Question: What counts as large spin for double-twist operators, and what happens to the Wilson–Fisher currents?

Let φ be a scalar of dimension Δ in a conformal field theory. As I understand it, crossing in the light-cone limit requires a tower of operators of spin ℓ and twist 2Δ + γ_ℓ. Exchange of an operator of twist τ, spin s and OPE coefficient λ then gives

γ_ℓ ≈ −c/ℓ^τ,   c = 2λ² Γ(Δ)² Γ(τ+2s) / [Γ(Δ−τ/2)² Γ(τ/2+s)²].   (1)

What fixes the power in a theory without a scale? How large must ℓ be, and how does that depend on Δ, τ and s? At the Wilson–Fisher point the stress tensor has a lower twist than φ², so which of them controls the currents at order ε²?

Answer

The power follows from a scaling between spin and a cross-ratio. At the Wilson–Fisher point φ² supplies the whole order ε², and exchange of the stress tensor and the other currents overtakes it when ln ℓ is of order (1/ε) ln(1/ε).

1. Premises and conventions

Take a unitary theory in d > 2 dimensions with a real scalar primary φ. Twist is dimension minus spin, and the spins in φ × φ are even. Write

⟨φφφφ⟩ = G(z, z̄)/(x₁₂² x₃₄²)^Δ,
u = z z̄ = x₁₂² x₃₄²/(x₁₃² x₂₄²),
v = (1−z)(1−z̄) = x₁₄² x₂₃²/(x₁₃² x₂₄²).

Crossing reads G(z, z̄) = (u/v)^Δ G(1−z, 1−z̄). The function G is 1 plus a sum of conformal blocks, each symmetric in z and z̄ and weighted by λ². Equation (1) refers to blocks that tend to z^(τ/2) k_σ(z̄) as z → 0, where

σ = τ/2 + s,   k_σ(x) = x^σ ₂F₁(σ, σ; 2σ; x).

With ψ the digamma function,

k_σ(1−z) = −B(σ)[ln z + 2ψ(σ) − 2ψ(1)] + O(z ln z),   B(σ) = Γ(2σ)/Γ(σ)².   (2)

I assume one operator per even spin in the tower. I work to first order in the exchanges, so their contributions add, and I assume that infinitely many may be added term by term.

2. Dimensional analysis

All the parameters in (1) are pure numbers, so the scaling has to come from a cross-ratio. Put y = (1−z̄)/z̄. For z → 0 and small y, the identity and one crossed-channel block give

G ≈ z^Δ [y^(−Δ) − λ² B(σ) y^p (ln z + const)],   p = τ/2 − Δ.   (3)

By (2), a single direct-channel block grows logarithmically as y → 0. The power y^(−Δ) therefore needs infinitely many spins, and the factor z^Δ fixes their limiting twist at 2Δ. An operator of twist 2Δ + γ contributes z^Δ [1 + (γ/2) ln z + …] for |γ ln z| ≪ 1, so the logarithm in (3) measures γ.

The direct-channel functions k_h(z̄), with h = Δ + ℓ + γ/2, obey the Casimir equation

d/dy [y(1+y) dk_h/dy] = J² k_h,   J² = h(h−1).

At small y the operator on the left scales as 1/y, which pairs the spin J with y ~ 1/J². The second term of (3) carries y^(τ/2) relative to the first, so γ ∝ J^(−τ).

3. The coefficient

Use the Lorentzian inversion formula, which holds for ℓ > 1 in a unitary theory. For even ℓ and z → 0 it reads

A(h) z^(Δ+γ/2) = 2κ(h) ∫₀^∞ dy k_h(z̄) dDisc G,
κ(h) = Γ(h)⁴/[2π² Γ(2h−1) Γ(2h)].

Here A is the amplitude of the tower, and the double discontinuity dDisc multiplies a term y^p by 2 sin²(πp). The integral

∫₀^∞ dy y^p k_h = B(h) Γ(p+1)² Γ(h−p−1)/Γ(h+p+1)

converges for −1 < p < h−1 and is continued analytically in p. By the reflection formula, each y^p then turns into 2S_p(h), with

S_p(h) = [Γ(h)²/Γ(2h−1)] Γ(h−p−1)/[Γ(−p)² Γ(h+p+1)].   (4)

The identity gives A = 2S_(−Δ), and the logarithm gives Aγ/2 = −2λ² B(σ) S_p. Hence

γ = −2λ² B(σ) S_p(h)/S_(−Δ)(h).   (5)

Stirling's series gives

Γ(h−p−1)/Γ(h+p+1) = J^(−2p−2) [1 + p(p+1)(p+2)/(3J²) + O(J⁻⁴)].   (6)

The ratio in (5) thus tends to Γ(Δ)² J^(−τ)/Γ(Δ−τ/2)², which proves (1). Unitarity makes c ≥ 0, so the leading term lowers the twist or vanishes.

4. Corrections at large spin

Each further power of y in the block costs a factor

S_(p+1)/S_p = (p+1)²/[J² − (p+1)(p+2)],

so the asymptotic series runs in 1/J². At first order in the exchange J = ℓ + Δ − 1/2 + O(1/ℓ), and

γ_ℓ = −(c/ℓ^τ) [1 − τ(Δ − 1/2)/ℓ + O(ℓ⁻²)].   (7)

The first crossover is at ℓ ≈ τ|Δ − 1/2|. Using J in place of ℓ removes this correction.

For the next one take s = 0, and let δ = τ + 1 − d/2 > 0 be the distance above the scalar unitarity bound. With (a)_m = Γ(a+m)/Γ(a), the crossed scalar block is the standard series

Σ_m (τ/2)_m⁴/[m! (δ)_m (τ)_(2m)] · v^(τ/2+m) ₂F₁(τ/2+m, τ/2+m; τ+2m; 1−u),

summed over m ≥ 0. Applying (2) to each term gives −B(τ/2) v^(τ/2) ₂F₁(τ/2, τ/2; δ; v) as the coefficient of ln z at z → 0, where v = y/(1+y). Pfaff's transformation turns this into

−B(τ/2) y^(τ/2) ₂F₁(τ/2, δ − τ/2; δ; −y).   (8)

The last factor is 1 + [τ²/(4δ) − τ/2] y + …, and combining it with (6) gives

γ = −(c/J^τ) [1 + c₂/J² + O(J⁻⁴)],
c₂ = [p(p+1)(p+2) + Δ(Δ−1)(Δ−2)]/3 + (p+1)² [τ²/(4δ) − τ/2].   (9)

The second crossover is at J² ≈ |c₂|.

5. Limits in Δ, τ and s

In each limit λ² and the remaining parameters are fixed. Statements about c₂ refer to scalar exchange.

Large Δ. Stirling's series gives

c = 2λ² B(σ) Δ^τ [1 − τ(τ+2)/(4Δ) + …],

and c₂ ≈ τ²Δ²/(4δ). The leading term and both corrections therefore depend on Δ/ℓ, and large spin means ℓ ≫ Δ.

Small Δ. Unitarity stops Δ at the free value d/2 − 1. Section 6 treats the approach to this bound near d = 4.

Small τ. As δ → 0 with p ≠ −1, the pole in (9) gives c₂ ≈ (p+1)² τ²/(4δ). The crossover recedes to J ≈ |p+1| τ/(2√δ).

Large τ. The two parts of (9) tend to τ³/24 and −τ³/16, so c₂ ≈ −τ³/48. The crossover is at J ≈ τ^(3/2)/(4√3).

Twist near 2Δ + 2n, with n = 0, 1, 2, … Put p = n + ξ with ξ small. Then

1/Γ(−p)² = Γ(1+p)² sin²(πp)/π² = (n!)² ξ² [1 + 2ψ(n+1) ξ + …].   (10)

Such an exchange is suppressed by the square of its distance from the double-twist value.

Exchanged spin. In (1), s enters through B(σ) and leaves the power of ℓ unchanged. The duplication formula and Stirling's series give, at large s,

B(σ) = 4^σ √(σ/(4π)) [1 − 1/(8σ) + …].

The weight of an exchange is thus the product λ²B, in which the growth 4^σ can be offset by the decay of λ².

6. Wilson–Fisher currents at order ε²

Take the one-component φ⁴ fixed point in d = 4 − ε, with 0 < ε ≪ 1. The premises from first-order perturbation theory are:

• Δ = 1 − ε/2 + γ_φ, with γ_φ = O(ε²).
• φ² has twist 2Δ + γ_0, with γ_0 = gε + O(ε²) and g = 1/3.
• The currents φ∂^ℓφ, with ℓ = 2, 4, …, form the tower and have γ_ℓ = O(ε²).
• The other operators in φ × φ have λ² = O(ε²) and twists within O(ε) of some 2Δ + 2n.

I also assume that the inversion formula holds order by order in ε down to ℓ = 2.

The free correlator G = 1 + u + u/v in d = 4 decomposes into twist-two blocks with λ² = 2(s!)²/(2s)!, so λ² B(s+1) = 2(2s+1). An exchanged member of this family has p = γ_s/2. At leading order (1) and (10) then give its coefficient as

c(s) = (2s+1) γ_s².   (11)

This is of order ε² for φ² and ε⁴ for each current. By (10), the remaining operators also enter at order ε⁴.

For φ² the double zero already supplies ε², so the other factors can be evaluated at ε = 0. There τ = 2 and δ = 1, and the hypergeometric function in (8) becomes ₂F₁(1, 0; 1; −y) = 1. Equation (5) therefore needs no further terms at this order. With Δ = 1 and h = ℓ + 1 it gives

γ_ℓ = −g²ε²/[h(h−1)] = −ε²/[9ℓ(ℓ+1)].   (12)

The asymptote (1) is −ε²/(9ℓ²). It exceeds (12) in magnitude by the factor 1 + 1/ℓ, in agreement with (7).

The stress tensor is conserved, so 2Δ + γ_2 = d − 2. This fixes 2γ_φ = ε²/54. The twist of a current in excess of the conserved value d − 2 is then

E_ℓ = 2γ_φ + γ_ℓ = (ε²/54) (ℓ−2)(ℓ+3)/[ℓ(ℓ+1)].   (13)

It vanishes at ℓ = 2, passes half its limiting value at ℓ = 3, between the first two currents, and tends to 2γ_φ.

7. Crossovers that depend on ε

Small spin. Add the assumption that the first form of (12), continued in h, remains the leading term when h − 1 is of order ε. With t = ℓ − ε/2 we have h − 1 ≈ t + γ/2, so

γ (t + γ/2) = −g²ε²,   γ = −t ± √(t² − 2g²ε²).

For t ≫ ε the upper sign gives γ = −(g²ε²/t) [1 + g²ε²/(2t²) + …], which matches the pole of (12). This expansion ends at the upper branch point,

ℓ_b = (1/2 + √2/3) ε.   (14)

At ℓ = 0 the roots are ε/3 and 2ε/3. The first reproduces the dimension of φ², and the second gives d minus that dimension. Conversely, requiring γ = gε at ℓ = 0 gives g(g−1)/2 = −g², whose nonzero solution is the value g = 1/3 taken above.

Logarithmically large spin. The twist of φ² is 2 − 2ε/3 + O(ε²), so its contribution at ℓ ≫ 1 is

−[ε²/(9ℓ²)] ℓ^(2ε/3) = −[ε²/(9ℓ²)] [1 + (2ε/3) ln ℓ + …].   (15)

The fixed-order result (12) thus requires ln ℓ ≪ ln ℓ₁, where ln ℓ₁ = 3/(2ε). Beyond that range the power must be kept unexpanded.

Takeover by the currents. Their twists are 2Δ + O(ε²), so they act as a single power of ℓ while ε² ln ℓ ≪ 1. Insert (12) into (11) and sum over s = 2, 4, …:

Σ c(s) = (ε⁴/81) Σ [1/s² − 1/(s+1)²] = (ε⁴/81)(1 − π²/12).

Their twist lies below that of φ² by ε/3 at leading order. The ratio of their contribution to that of φ² is therefore (1 − π²/12)(ε²/9) ℓ^(ε/3), which reaches 1 at

ln ℓ* = (3/ε) ln[9/((1 − π²/12) ε²)].   (16)

There ε² ln ℓ* is of order ε ln(1/ε), which is small as required. The stress tensor supplies a fraction 0.782 of the sum. Having the lowest twist, it sets the power ℓ^(−(d−2)) as ℓ → ∞ at fixed ε. Which exchange dominates thus depends on the order in which the limits ε → 0 and ℓ → ∞ are taken.

The takeover in (16) is shown in the figure for ε = 0.1, with coefficients and twists at leading order and each contribution to |γ_ℓ| multiplied by ℓ^(2Δ). The currents then give a constant, most of it from the stress tensor, while φ² exchange starts far above them and falls as ℓ^(−ε/3). The two cross at log₁₀ ℓ* = 111, long after the fixed-order result (12) has failed near log₁₀ ℓ₁ = 6.51.

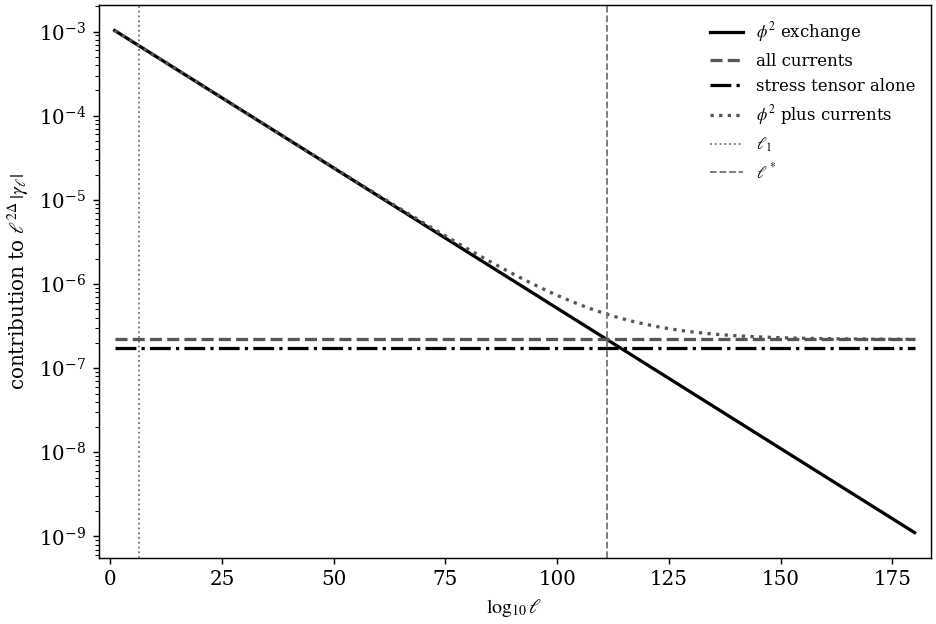

8. Numbers

For ε = 0.1, the leading-order formulas give 2γ_φ = 1.85 × 10⁻⁴. The coefficient of φ² exchange is c(0) = 0.00111, and the currents together have Σ c(s) = 2.19 × 10⁻⁷. Equations (12) and (13) give:

ℓ | γ_ℓ | asymptote −ε²/(9ℓ²) | E_ℓ/(2γ_φ)
2 | −1.85 × 10⁻⁴ | −2.78 × 10⁻⁴ | 0
4 | −5.56 × 10⁻⁵ | −6.94 × 10⁻⁵ | 0.700
6 | −2.65 × 10⁻⁵ | −3.09 × 10⁻⁵ | 0.857
10 | −1.01 × 10⁻⁵ | −1.11 × 10⁻⁵ | 0.945
20 | −2.65 × 10⁻⁶ | −2.78 × 10⁻⁶ | 0.986

The relative correction (2ε/3) ln ℓ from (15), which these entries omit, is 0.200 at ℓ = 20.

The crossovers from (14), (15) and (16), each at leading order in ε, are:

ε | ℓ_b | log₁₀ ℓ₁ | log₁₀ ℓ*
0.01 | 0.00971 | 65.1 | 1710
0.1 | 0.0971 | 6.51 | 111
0.3 | 0.291 | 2.17 | 27.5

In all three rows ℓ_b lies below the first current and ℓ₁ lies below ℓ*. Exchange of φ² therefore dominates γ_ℓ throughout the range ℓ ≥ 2, ε ln ℓ ≪ 1, in which (12) holds.